BCS SPECTRAL FUNCTION, BACK-BENDING AND SYMMETRISATION

CONVENTIONS AND PREMISES

Energies ω are measured from the chemical potential, so occupied states of a normal metal at zero temperature have ω < 0. In photoemission ω = E_kin + Φ − hν, with kinetic energy E_kin, work function Φ and photon energy hν. The wave vector is k, and ξ(k) is the normal-state band energy, also measured from the chemical potential. The Fermi wave vector k_F is defined by ξ(k_F) = 0. The Fermi function is f(ω) = 1/(exp(ω/k_BT) + 1).

The premises are these.

P1. One band with ξ(−k) = ξ(k) is described by the BCS mean-field Hamiltonian with singlet pairing. The phase of the gap parameter is chosen so that Δ is real and positive.

P2. Along the cut in k that is considered, Δ is constant, and ξ passes through zero at k_F with non-zero slope.

P3. The system is in thermal equilibrium at temperature T.

P4. The sudden approximation holds, there is no background, and the matrix-element factor I₀ does not depend on ω in the window used. The intensity is then I₀ times the electron-removal spectrum.

P5. The energy resolution is a convolution with a normalised function R(ω) = R(−ω) of fixed shape.

The spectral function is defined for one spin by

A(k,ω) = (1/2πħ) ∫ dt exp(iωt/ħ) ⟨c(t)c†(0) + c†(0)c(t)⟩,   (1)

where c removes an electron of wave vector k and the integral runs over all times. Its integral over ω is 1.

RESULTS

R1. Spectral function. With E = √(ξ² + Δ²),

A(k,ω) = u² δ(ω − E) + v² δ(ω + E),   u² = (1 + ξ/E)/2,   v² = (1 − ξ/E)/2.   (2)

R2. Back-bending. The branch ω = −E(k) rises towards the chemical potential, reaches its maximum −Δ at k_F, and falls again beyond it. At k_F its spectral weight is v² = 1/2.

R3. Symmetrisation. If A(k_F,ω) is even in ω, then

I(k_F,ω) + I(k_F,−ω) = I₀ A(k_F,ω)   (3)

at every temperature. With resolution included, the same sum gives I₀ times the broadened A. The BCS function (2) meets the condition at k_F.

PROOF OF R1

Step 1: equations of motion. Write c₁ for the removal operator of (k,↑) and c₂ for that of (−k,↓). The mean-field Hamiltonian, with the chemical potential term included, is a sum over such pairs. The part that contains c₁ and c₂ is, up to a constant,

K = ξ(c₁†c₁ + c₂†c₂) − Δ(c₁†c₂† + c₂c₁).   (4)

The other pairs enter through products of two operators, which commute with c₁ and c₂†. From the anticommutation rules, [c₁, c₁†c₁] = c₁ and [c₁, c₁†c₂†] = c₂†. Likewise [c₂†, c₂†c₂] = −c₂† and [c₂†, c₂c₁] = c₁. Therefore

[c₁, K] = ξc₁ − Δc₂†,   [c₂†, K] = −Δc₁ − ξc₂†.   (5)

The two operators form a closed set. With the column Ψ = (c₁, c₂†) and the matrix h with rows (ξ, −Δ) and (−Δ, −ξ), equation (5) reads [Ψ, K] = hΨ.

Step 2: time dependence. The Heisenberg equation iħ dΨ/dt = [Ψ, K] = hΨ has the solution Ψ(t) = exp(−iht/ħ)Ψ(0). Squaring h gives h² = (ξ² + Δ²) times the unit matrix, so its eigenvalues are ±E. The even and odd powers of the exponential series then sum to

exp(−iht/ħ) = cos(Et/ħ) − i(h/E) sin(Et/ħ).   (6)

Step 3: the anticommutator. At time zero c₁ and c₁† have anticommutator 1, while c₂† and c₁† have anticommutator 0. The anticommutator of c₁(t) with c₁†(0) is thus the upper left element of (6):

cos(Et/ħ) − i(ξ/E) sin(Et/ħ) = u² exp(−iEt/ħ) + v² exp(iEt/ħ).   (7)

The two sides agree because u² + v² = 1 and u² − v² = ξ/E. The result is a number, so its thermal average is the number itself.

Step 4: Fourier transform. Inserting (7) in (1) and using (1/2πħ) ∫ dt exp(i(ω ∓ E)t/ħ) = δ(ω ∓ E) gives (2). For the opposite spin the sign of Δ in h is reversed. Since (2) contains Δ², A is unchanged, and the sum over spin can be absorbed in I₀.

PROOF OF R2

Step 5: shape of the branch. Let a prime denote the derivative along the cut. Since Δ is constant,

d(−E)/dk = −(ξ/E) ξ′.   (8)

As −E = −√(ξ² + Δ²) ≤ −Δ, with equality exactly where ξ = 0, the highest energy of the branch is −Δ and is reached at k_F. By (8) the slope changes sign there, because ξ does and ξ′ does not. On the side ξ < 0 the branch moves in the same direction as the normal band, and on the side ξ > 0 in the opposite direction. This reversal is the back-bending. The smallest distance of either branch from the chemical potential is Δ, and the smallest separation of the two branches is 2Δ.

Differentiating (8) once more and setting ξ = 0 leaves −(ξ′)²/Δ. With ξ′ = ħv_F at k_F, where v_F is the normal-state Fermi velocity, the top of the branch has the curvature −(ħv_F)²/Δ. This corresponds to a hole-like mass of magnitude

m_b = Δ/v_F².   (9)

Step 6: weight along the branch. Equation (2) gives

dv²/dξ = −Δ²/(2E³),   v² = Δ²/[2E(E + ξ)].   (10)

The first expression is negative, so the weight falls steadily as ξ increases. It equals 1/2 at ξ = 0. The second follows on multiplying (E − ξ)/(2E) above and below by E + ξ, and shows that v²ξ² tends to Δ²/4 as ξ → ∞. The bent-back part therefore fades as 1/ξ².

PROOF OF R3

Step 7: the removal spectrum. Let m and n label eigenstates of the full mean-field Hamiltonian with energies K_m and K_n, and let p_m be proportional to exp(−K_m/k_BT). The second term in (1), the removal part, is

A⁻(ω) = Σ p_m |⟨n|c|m⟩|² δ(ω − K_m + K_n),   (11)

summed over m and n. In the first term, the addition part A⁺, exchange the names m and n. It takes the form (11) with p_n in place of p_m. The delta function fixes K_m − K_n = ω, so p_n = p_m exp(ω/k_BT) and A⁺ = exp(ω/k_BT) A⁻. Adding the parts gives A = [1 + exp(ω/k_BT)] A⁻, hence A⁻ = fA and, by P4,

I(k,ω) = I₀ f(ω) A(k,ω).   (12)

At k_F the peak at −Δ thus has intensity I₀ f(−Δ)/2. Its spectral weight is 1/2 at any temperature, while its photoemission intensity carries the additional factor f(−Δ).

Step 8: the sum. Direct addition shows f(ω) + f(−ω) = 1. Split A at fixed k into its even part A_e and odd part A_o. Then

I(k,ω) + I(k,−ω) = I₀ [A_e(ω) − tanh(ω/2k_BT) A_o(ω)],   (13)

because 2f(ω) − 1 = −tanh(ω/2k_BT). If A_o = 0, the right side is I₀A, which proves (3). The condition is also necessary: the left side is even by construction, so a non-zero A proportional to it must be even. For the BCS function ξ = 0 gives u² = v² = 1/2 and

A(k_F,ω) = [δ(ω − Δ) + δ(ω + Δ)]/2,   (14)

which is even.

Step 9: energy resolution. The recorded intensity is I_R(ω) = ∫ R(ω − ω′) I(ω′) dω′. In I_R(−ω) replace ω′ by −ω′ and use R(−x) = R(x). This gives ∫ R(ω − ω′) I(−ω′) dω′. Adding the two and applying (3) under the integral,

I_R(k_F,ω) + I_R(k_F,−ω) = I₀ ∫ R(ω − ω′) A(k_F,ω′) dω′.   (15)

The Fermi function has dropped out although it was multiplied in before the broadening.

Step 10: momentum resolution. Suppose the detector also averages over k around k_F with a weight P(ξ) = P(−ξ) in the variable ξ, and I₀ is constant over that window. Changing the sign of ξ exchanges u² and v², so (2) obeys A(ξ,−ω) = A(−ξ,ω). In the averaged I(−ω) replace ξ by −ξ. The factors f(ω) and f(−ω) then multiply the same average of A and add to 1. Relations (3) and (15) thus hold for the averaged BCS spectral function.

CONSEQUENCES

Away from k_F. Insert (2) in (12) and add the mirrored spectrum. The sum has peaks at both +E and −E, each of weight I₀n with

n = u² f(E) + v² f(−E) = 1/2 − (ξ/2E) tanh(E/2k_BT).   (16)

The peaks lie at ±√(ξ² + Δ²), so a spectrum taken off k_F gives too large a gap. For Δ = 0 and ξ ≠ 0 the peaks lie at ±|ξ| with n = f(ξ). Two symmetrised peaks therefore demonstrate a gap at k_F, but not at a wave vector where ξ differs from zero.

Peak position after broadening. Let R be a Gaussian of standard deviation σ, whose full width at half maximum is 2√(2 ln 2) σ. From (14) and (15) the symmetrised curve is

S(ω) = [I₀/(σ√(2π))] exp(−(ω² + Δ²)/2σ²) cosh(ωΔ/σ²),   (17)

and its derivative is

dS/dω = (S/σ²) [Δ tanh(ωΔ/σ²) − ω].   (18)

For Δ ≤ σ and ω > 0 the bracket is negative, since tanh y < y for y > 0. The curve then has a single maximum at ω = 0 in spite of the gap. For Δ > σ the function Δ tanh(ωΔ/σ²) starts with slope Δ²/σ² > 1 and is concave for ω > 0, so it meets the line ω at exactly one positive value p:

p = Δ tanh(pΔ/σ²).   (19)

The bracket changes from positive to negative there, so the maxima lie at ±p. As tanh is below 1, p < Δ. Conversely, for a known p and σ the right side of (19) rises from 0 without bound as Δ increases, so it fixes one value of Δ. The dip at the chemical potential follows from (17):

S(0)/S(p) = exp(p²/2σ²)/cosh(pΔ/σ²).   (20)

NUMERICAL ILLUSTRATION: A MODEL OF MONOLAYER FeSe ON SrTiO₃

The monolayer is represented by a square lattice whose period is assumed equal to the lattice constant of the substrate, a = 3.905 Å (SrTiO₃, room temperature, listed by Yubo Zhang 2017). It is assumed to carry one circular electron pocket, ξ = ħ²(k² − k_F²)/2m, with k counted from the pocket centre. Further assumed parameters are k_F = 0.25 π/a, m = 2.7 electron masses and an isotropic gap Δ = 12 meV. The temperature is set to 20 K and the Gaussian energy resolution to 20 meV full width at half maximum. The results belong to this model.

Normal state. The Fermi wave vector is k_F = 0.201 Å⁻¹. The band bottom lies ħ²k_F²/2m = 57.1 meV below the chemical potential, and ħv_F = ħ²k_F/m = 0.568 eV Å.

Back-bending. Solving ξ = ħ²(k² − k_F²)/2m for k and using (2) gives the following points of the branch ω = −E:

ξ = −2Δ: k = 0.153 Å⁻¹, ω = −26.8 meV, v² = 0.947
ξ = −Δ: k = 0.179 Å⁻¹, ω = −17.0 meV, v² = 0.854
ξ = 0: k = 0.201 Å⁻¹, ω = −12.0 meV, v² = 1/2
ξ = Δ: k = 0.221 Å⁻¹, ω = −17.0 meV, v² = 0.146
ξ = 2Δ: k = 0.240 Å⁻¹, ω = −26.8 meV, v² = 0.0528

The energies repeat on the two sides of k_F while the weight falls. By (9) the top of the branch has a hole-like mass of 0.284 electron masses.

Where along the cut does the branch ω = −E turn back? The energies of both branches and of the normal band are plotted against k, with k_F = 0.201 Å⁻¹, m = 2.7 electron masses and Δ = 12 meV held fixed. The lower branch rises with the normal band, reaches its maximum −Δ at k_F and falls again beyond it, while the normal band continues upwards through the chemical potential.

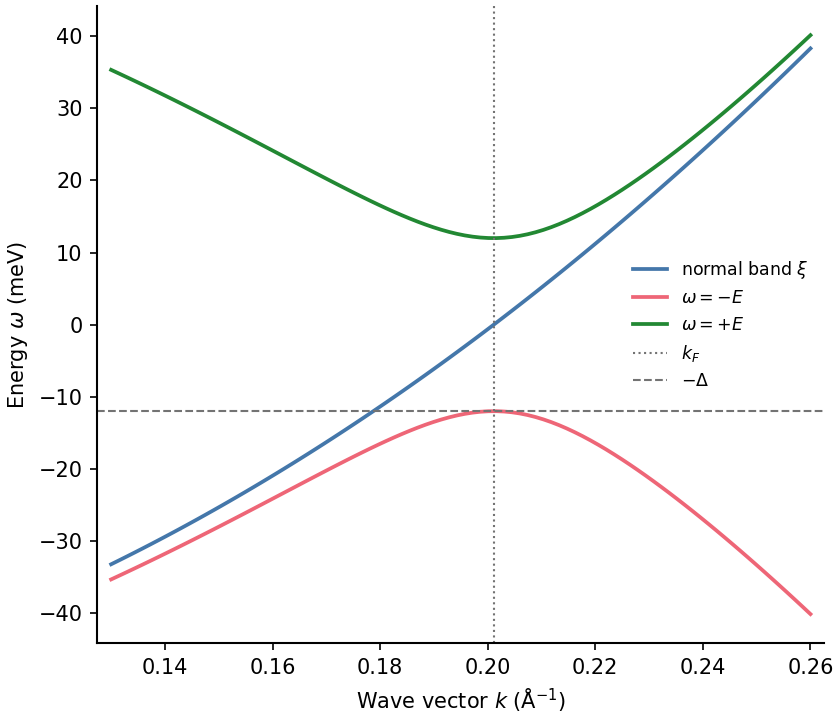

Symmetrisation. The resolution corresponds to σ = 8.49 meV, which is smaller than Δ, so two maxima exist. Equation (19) puts them at ±11.5 meV, and (20) gives S(0)/S(p) = 0.723. The thermal factor of the upper peak is f(Δ) = 9.46 × 10⁻⁴. In the spectrum before symmetrisation this factor suppresses the upper peak, and the maximum lies at −12.0 meV, closer to −Δ than the symmetrised maximum is. Symmetrisation has restored the broadened spectral function, including the overlap of its two peaks; equation (19) converts the position of the maxima back to Δ = 12 meV.

Choice of wave vector. If the spectrum is taken at k = 0.179 Å⁻¹ instead of k_F, the symmetrised peaks before broadening lie at ±17.0 meV. This is √2 times the gap of the model.